\section{Conductivity exponent of overlapping conducting spheres}
\label{app:spheres}

\subsection{Statement and model}

A sintered metal layer is modelled by equal conducting spheres of radius $a$ and conductivity $\sigma_s$, which overlap at random in an insulator. Current passes from sphere to sphere through necks. The model is replaced by a random network in $d=3$ with unit lattice spacing. A bond is present with probability $p$, and $\epsilon=p-p_c>0$ is the distance from the percolation threshold. Each present bond is a neck. Its conductance $g$ is drawn independently of the other necks and of the set of present bonds. The resistance of the sphere bodies is left out.

The conductivity is $\Sigma\sim\epsilon^{t}$, where $\sim$ denotes equality of leading exponents. If all present bonds have the same conductance, the exponent is called $t_0$. The correlation length is $\xi\sim\epsilon^{-\nu}$. For a neck law $g\propto\delta^{\,y+1}$ with $y>-1$, where the neck parameter $\delta$ has a finite, nonzero density at $\delta=0$, the exponent obeys
\begin{equation}
t=\max\left[t_0,\,(d-2)\nu+1+y\right].
\label{eq:rule}
\end{equation}
Overlapping spheres have $y=-1/2$, and the result is
\begin{equation}
t=t_0 .
\label{eq:result}
\end{equation}
The first route derives \eqref{eq:rule} and from it \eqref{eq:result}. The second derives \eqref{eq:result} directly from bounds.

\subsection{Neck law and conductance distribution}

Let two centres lie a distance $s=2a-\delta$ apart. The spheres intersect in a disc of radius $c$, with
\begin{equation}
c^2=a^2-\left(a-\frac{\delta}{2}\right)^2=a\delta-\frac{\delta^2}{4}.
\label{eq:radius}
\end{equation}
For $\delta\ll a$ also $c\ll a$. At a distance of order $c$ from the axis, the sphere surfaces then depart from the plane of the disc by a length of order $c^2/a\ll c$. On the scale $c$ the neck is therefore a circular opening between two half-spaces.

In one half-space, let the disc be at potential $V$ and infinity at zero. Oblate spheroidal coordinates are defined by $\rho=c\sqrt{(1+\zeta^2)(1-\eta^2)}$ and $z=c\zeta\eta$. A potential that depends on $\zeta$ alone obeys
\begin{equation}
\frac{d}{d\zeta}\left[(1+\zeta^2)\frac{d\phi}{d\zeta}\right]=0,
\qquad
\phi=\frac{2V}{\pi}\arctan\frac{1}{\zeta}.
\label{eq:disc}
\end{equation}
This solution equals $V$ on the disc ($\zeta=0$), vanishes at infinity and sends no current through the insulating plane ($\eta=0$). Far away $\phi\to 2Vc/(\pi r)$. A current $I$ spreading into a half-space gives $I/(2\pi\sigma_s r)$, so $I=4\sigma_s cV$. Two half-spaces in series give
\begin{equation}
g=2\sigma_s c\simeq 2\sigma_s\sqrt{a\delta}\qquad(\delta\ll a).
\label{eq:neck}
\end{equation}
Hence $y+1=1/2$. The model uses $g=2\sigma_s c$ for every overlap, so that $g\le g_m=2\sigma_s a$.

For independently and uniformly placed centres, the second centre of an overlapping pair is uniformly distributed in a sphere of radius $2a$ about the first. The density of $s$ is $3s^2/(2a)^3$, and the density of $\delta$ at zero is $3/(2a)$. With $u=g/g_m=\sqrt{1-s^2/(4a^2)}$,
\begin{equation}
\mathrm{Prob}(g/g_m<u)=1-(1-u^2)^{3/2},
\qquad f(u)=3u\sqrt{1-u^2}.
\label{eq:density}
\end{equation}
For a general law $g=K\delta^{\,y+1}$ and a density $h_0$ of $\delta$ at zero, the change of variable gives, as $g\to0$,
\begin{equation}
f(g)=\frac{h_0K^{-1/(y+1)}}{y+1}\,g^{-y/(y+1)} .
\label{eq:tail}
\end{equation}
At $y=-1/2$ the power is $g^{1}$, in agreement with \eqref{eq:density}.

\subsection{First route: links and blobs}

Divide the network into cells of side $\xi$ and let $R$ be the typical resistance of a cell. An array of such cells has conductivity
\begin{equation}
\Sigma\sim\frac{\xi^{2-d}}{R}.
\label{eq:cells}
\end{equation}
If all bonds are equal, write $R_0\sim\epsilon^{-\varphi_0}$. Then $t_0=(d-2)\nu+\varphi_0$.

The current crosses a connected cell through singly connected bonds, each of which carries the whole current, in series with multiply connected blobs. To count the former, let $\Pi(p,L)$ be the probability that a cell of side $L$ is connected. Russo's formula equates $d\Pi/dp$ to the expected number of bonds whose state decides the connection. Such a bond is present with probability $p$, independently of its being decisive, so the mean number $L_1$ of singly connected bonds in a connected cell is
\begin{equation}
L_1=\frac{p}{\Pi}\frac{d\Pi}{dp}.
\label{eq:russo}
\end{equation}
Finite-size scaling, $\Pi=F(\epsilon L^{1/\nu})$, gives $d\Pi/dp=L^{1/\nu}F'$. At $L=\xi$, with $F$ and $F'$ finite and nonzero, $L_1\sim\epsilon^{-1}$.

The resistances $r=1/g$ of these bonds add. From \eqref{eq:tail}, $\mathrm{Prob}(r>x)\simeq Cx^{-1/(1+y)}$ at large $x$.

For $y<0$ the mean of $r$ is finite, and by the law of large numbers the sum grows as $L_1$.

For $y>0$ the mean diverges. The largest of $L_1$ resistances is of order $x_*=(CL_1)^{1+y}$, where the expected number of larger ones is one. The resistances below $x_*$ contribute, to leading order,
\begin{equation}
L_1\int^{x_*}\frac{C}{1+y}\,x^{-1/(1+y)}\,dx
\simeq\frac{L_1C}{y}\,x_*^{\,y/(1+y)}=\frac{(CL_1)^{1+y}}{y}.
\label{eq:sum}
\end{equation}
The typical sum thus grows as $L_1^{1+y}$. Both cases together read
\begin{equation}
R_{\rm links}\sim\epsilon^{-\max(1,\,1+y)}.
\label{eq:links}
\end{equation}

The blobs offer parallel paths around a weak neck. The premise of this route is that their resistance keeps the exponent, say $\varphi_b$, which it has for equal bonds. For equal bonds the links contribute the exponent 1, so $\varphi_0=\max(1,\varphi_b)$. For distributed necks the cell resistance has the exponent
\begin{equation}
\max(1,\,1+y,\,\varphi_b)=\max(\varphi_0,\,1+y).
\label{eq:cellexp}
\end{equation}
Inserting this in \eqref{eq:cells} gives \eqref{eq:rule}. Since $\varphi_0\ge1$, any $y<0$ selects the first entry. With $y=-1/2$ this is \eqref{eq:result}.

As an illustration, take the assumed values $\nu=0.88$ and $t_0=2.0$. For overlapping spheres the second entry of \eqref{eq:rule} is 1.38, below $t_0$. If the spheres are instead voids in a conductor, a narrow channel between three of them has cross-section of order $\delta^2$ and length of order $\sqrt{a\delta}$. Then $g\propto\delta^{3/2}$ and $y=1/2$, and \eqref{eq:rule} gives the larger, non-universal value $t=2.38$.

The plot below shows the exponent $t$ from \eqref{eq:rule} against $y$ for $d=3$, with $\nu=0.88$ and $t_0=2.0$ held fixed. It stays at $t_0$ up to $y=0.12$ and rises linearly beyond. Overlapping spheres lie on the flat part, voids on the rising part.

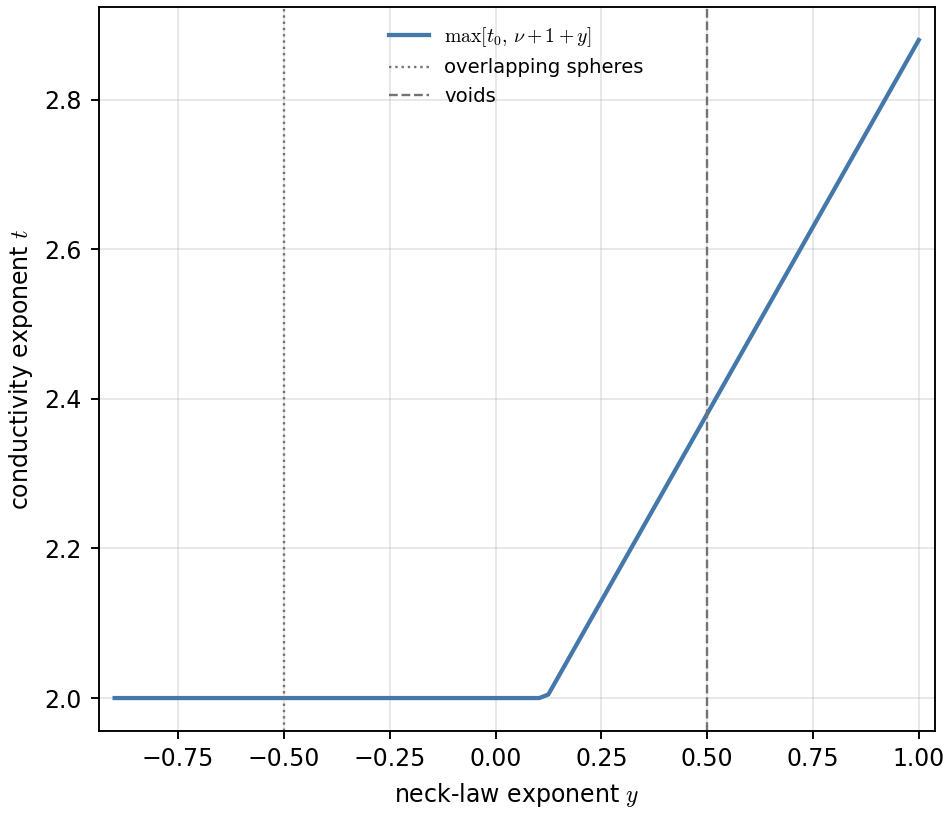

\subsection{Second route: variational bounds}

Take a cube of side $L$ with electrodes on two opposite faces. Fix a set of present bonds that connects them. Let $G$ be the conductance with the necks drawn from \eqref{eq:density}, and $\Gamma$ the conductance when every present bond has the value $g_m$.

\emph{Upper bound.} By Rayleigh's monotonicity law, raising every $g$ to $g_m$ cannot lower the conductance, so $G\le\Gamma$.

\emph{Lower bound.} By Thomson's principle, $1/G$ is the minimum of $\sum_b r_b i_b^2$ over all flows $i_b$ that conserve current at the nodes and carry unit total current. The currents $i_b^0$ of the equal-bond network are such a flow, hence
\begin{equation}
\frac1G\le\sum_b r_b\,(i_b^0)^2 .
\label{eq:thomson}
\end{equation}
The $i_b^0$ do not depend on the $r_b$. Let $\langle\cdot\rangle$ denote the average over the necks at fixed present bonds. From \eqref{eq:density},
\begin{equation}
\langle r\rangle=\frac{1}{g_m}\int_0^1\frac{f(u)}{u}\,du
=\frac{3}{g_m}\int_0^1\sqrt{1-u^2}\,du=\frac{3\pi}{4g_m}.
\label{eq:meanr}
\end{equation}
For the equal-bond network $\sum_b(i_b^0)^2/g_m=1/\Gamma$. Averaging \eqref{eq:thomson} gives $\langle1/G\rangle\le 3\pi/(4\Gamma)$. Jensen's inequality, $\langle G\rangle\ge1/\langle1/G\rangle$, then yields
\begin{equation}
\frac{4}{3\pi}\,\Gamma\le\langle G\rangle\le\Gamma .
\label{eq:cellbound}
\end{equation}
If the present bonds do not connect the electrodes, all three members vanish. Averaging over the sets of present bonds, multiplying by $L^{2-d}$ and letting $L\to\infty$ gives
\begin{equation}
\frac{4}{3\pi}\,\Sigma_0(p)\le\Sigma(p)\le\Sigma_0(p),
\label{eq:squeeze}
\end{equation}
where $\Sigma_0$ belongs to equal bonds $g_m$. The factor on the left is 0.424 and does not depend on $p$. With conductivities in a fixed unit and $\epsilon<1$,
\begin{equation}
\left|\frac{\ln\Sigma}{\ln\epsilon}-\frac{\ln\Sigma_0}{\ln\epsilon}\right|
\le\frac{\ln(3\pi/4)}{|\ln\epsilon|}.
\label{eq:logbound}
\end{equation}
At $\epsilon=0.001$ the right-hand side is 0.124, and it tends to zero as $\epsilon\to0$. The second ratio tends to $t_0$, so the first does too. This is \eqref{eq:result}.

\subsection{What each route assumes}

Both routes use the neck law \eqref{eq:neck}, the replacement of the spheres by a network, and necks that are independent of the present bonds.

The first route further assumes:
\begin{itemize}
\item necks that are independent of one another;
\item cells of side $\xi$ whose typical resistance sets the conductivity;
\item finite-size scaling of the connection probability;
\item blobs that keep their equal-bond exponent.
\end{itemize}
Of the conductance distribution, its exponents depend on the small-$g$ tail alone. It covers both signs of $y$.

The second route further assumes:
\begin{itemize}
\item conductances bounded above and a finite mean neck resistance;
\item existence of the large-$L$ limits and of the exponent $t_0$.
\end{itemize}
It uses neither $\xi$ and $\nu$ nor a division into links and blobs. By \eqref{eq:tail} the mean resistance is finite for $-1<y<0$, so for bounded conductances the same argument gives $t=t_0$ throughout that interval. For $y\ge0$ the mean diverges and the lower bound in \eqref{eq:squeeze} becomes zero. The non-universal branch of \eqref{eq:rule} therefore rests on the first route.